# One third-layer atom on its way out of silicon

I want to follow a single silicon atom, two layers below a perfect, unreconstructed (100) surface, from the start of etching until it leaves. The model is a simple kinetic one, not a particular etching bath. An atom with at most two bonds left departs at rate $k_2$, one with three at rate $k_3$, and nothing is redeposited. I have set $q = k_3/k_2$ to zero, so three bonds hold an atom for good.

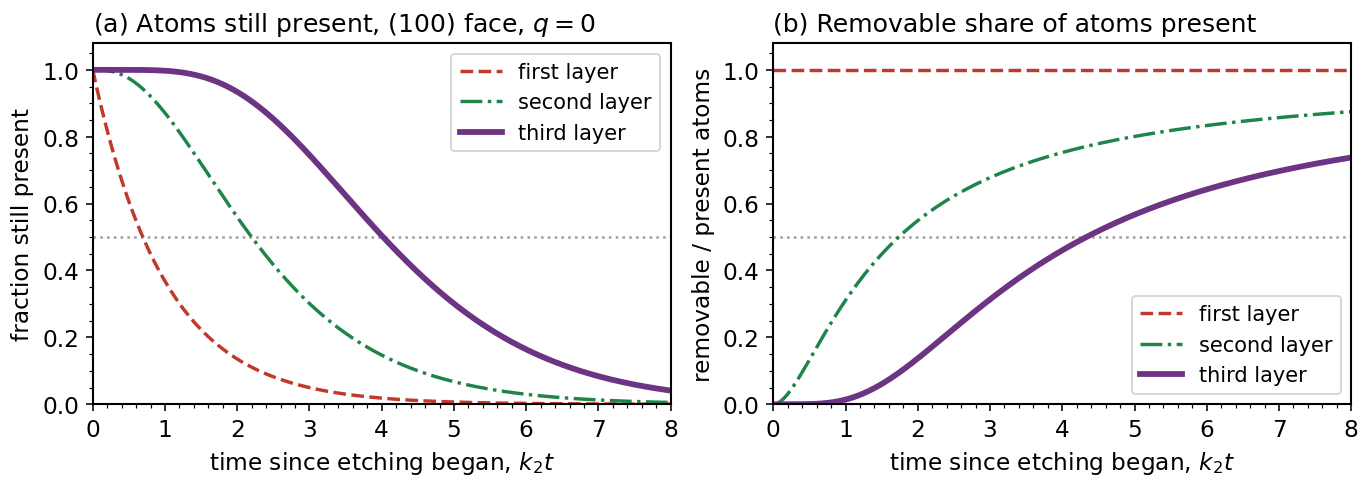

Our atom belongs to the thick purple curve. At the start it has four bonds, two of them to neighbours in the layer above. Each of those is held in turn by two atoms of the first layer, and these four are all different. So six atoms must go before ours can. That is the flat shoulder at the upper left of panel (a).

When the first of its two upper neighbours leaves, our atom drops to three bonds, and nothing changes for it. When the second leaves, it has two bonds and can go. From that moment it waits $1/k_2$ on average, however long it was covered before.

Panel (b) tells us where it is likely to be in this story, provided it is still here. Stop at $k_2t = 4$. In (a), about 0.50 of the third layer is present. In (b), about 0.46 of those atoms are removable. Multiply: 0.23 of the original layer is uncovered and waiting to leave, and 0.27 is still covered. Only the uncovered part can feed the loss, so the purple curve in (a) should be falling here with a slope of about $-0.23$. Lay a ruler along it from 3 to 5: it drops from roughly 0.75 to 0.30, a slope of about $-0.23$. The two panels are tied together point by point in this way.

Now use the dotted lines. For each colour, ask which comes first: half the layer gone, in (a), or half the survivors removable, in (b). Take green, then purple. The order switches.

Behind the switch is a gradual shift. Stop each layer when it has lost half its atoms, and read the removable share of the survivors in (b): one for the first layer, about 0.58 for the second, about 0.46 for the third. The order switches because this share has slipped below one half.

A longer delay alone would not lower the share. Suppose every third-layer atom were uncovered at the same instant, however late. The purple curve in (b) would then be a step from zero to one, and no atom could be lost before all were removable. What you see is a ramp, because the moment of uncovering differs from atom to atom. Its standard deviation is about $1.1/k_2$ for the second layer and $1.3/k_2$ for the third, while the final wait keeps its mean of $1/k_2$. In the third layer, some atoms have been uncovered and have left while many others are still held by a neighbour above.

Suppose, finally, that our atom is one of the stubborn ones, still present at the right-hand edge. You might want to extract $k_2$ from this late part of the decay by plotting the logarithm of the purple curve in (a) and taking its local slope. The loss rate per atom present is $k_2$ times the removable share, so your result would be $k_2$ multiplied by the height of the purple curve in (b). Read that height at $k_2t = 8$: it is the factor by which you would miss.

Every single removal in this model happens at exactly $k_2$, yet of the three layers only the first, the red dashed line, would give you that rate directly. For late times the second layer's share approaches one as $1 - 1/(k_2t)$, which you can check at the end of the green curve. That is a slow approach: by the time the slope can be trusted, hardly any atoms are left to measure it with.